# Choosing the doping for a trap test

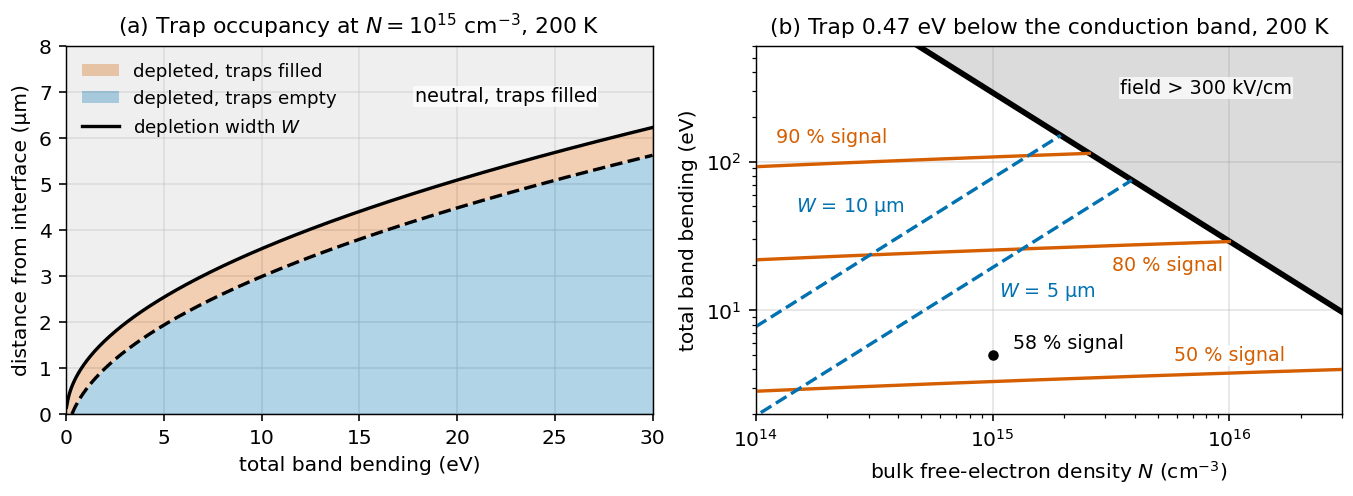

Electron traps in n-type silicon can be counted electrically. All traps are first filled. A reverse voltage then clears free electrons from a depleted layer of width $W$, and the traps that empty there give the signal. Those near the layer's inner edge stay filled and are missed. "80 % signal" means 80 % of what would be measured if every trap in the depleted layer emptied.

The curves are calculated for uniform doping, few traps and negligible leakage current; 300 kV/cm is a rough breakdown limit. A band bending of 1 eV corresponds to 1 V across the silicon.

**Exercise**

Your silicon film is 5 µm thick, and $W$ must not exceed this.

1. You need at least 80 % signal at the lowest possible voltage. Which electron density $N$ and which band bending do you choose?
2. A customer wants 90 %. Can this film deliver it? If not, how thick must a film be at least? The field is strongest at the interface and falls linearly to zero across $W$.

**Solution**

1. Use panel (b). At a given bending, higher $N$ makes the depleted layer narrower, so allowed points lie on or to the right of the line $W=5$ µm. They must also lie on or above the 80 % line and below the black limit. These three lines enclose a triangle. The 80 % line rises gently to the right, so the triangle's lowest point is its left corner: $N\approx1.3\times10^{15}\ \mathrm{cm^{-3}}$, at about 26 eV.

2. No. The 90 % line reaches the black limit before it meets the line $W=5$ µm. Following it to the right, $W$ shrinks, so the thinnest possible film belongs to its end point, at about 115 eV. There the peak field is 300 kV/cm = 30 V/µm, and the average is half of that:

$$W\approx\frac{115\ \mathrm{V}}{15\ \mathrm{V/µm}}\approx7.7\ \mathrm{µm}.$$

The minimum is thus about 8 µm, but almost at breakdown. For a safety margin, order 10 µm and dope more lightly: the 90 % line crosses $W=10$ µm at $N\approx1.4\times10^{15}\ \mathrm{cm^{-3}}$ and 110 eV, where the peak field is only $2\times110\ \mathrm{V}/10\ \mathrm{µm}=22\ \mathrm{V/µm}$.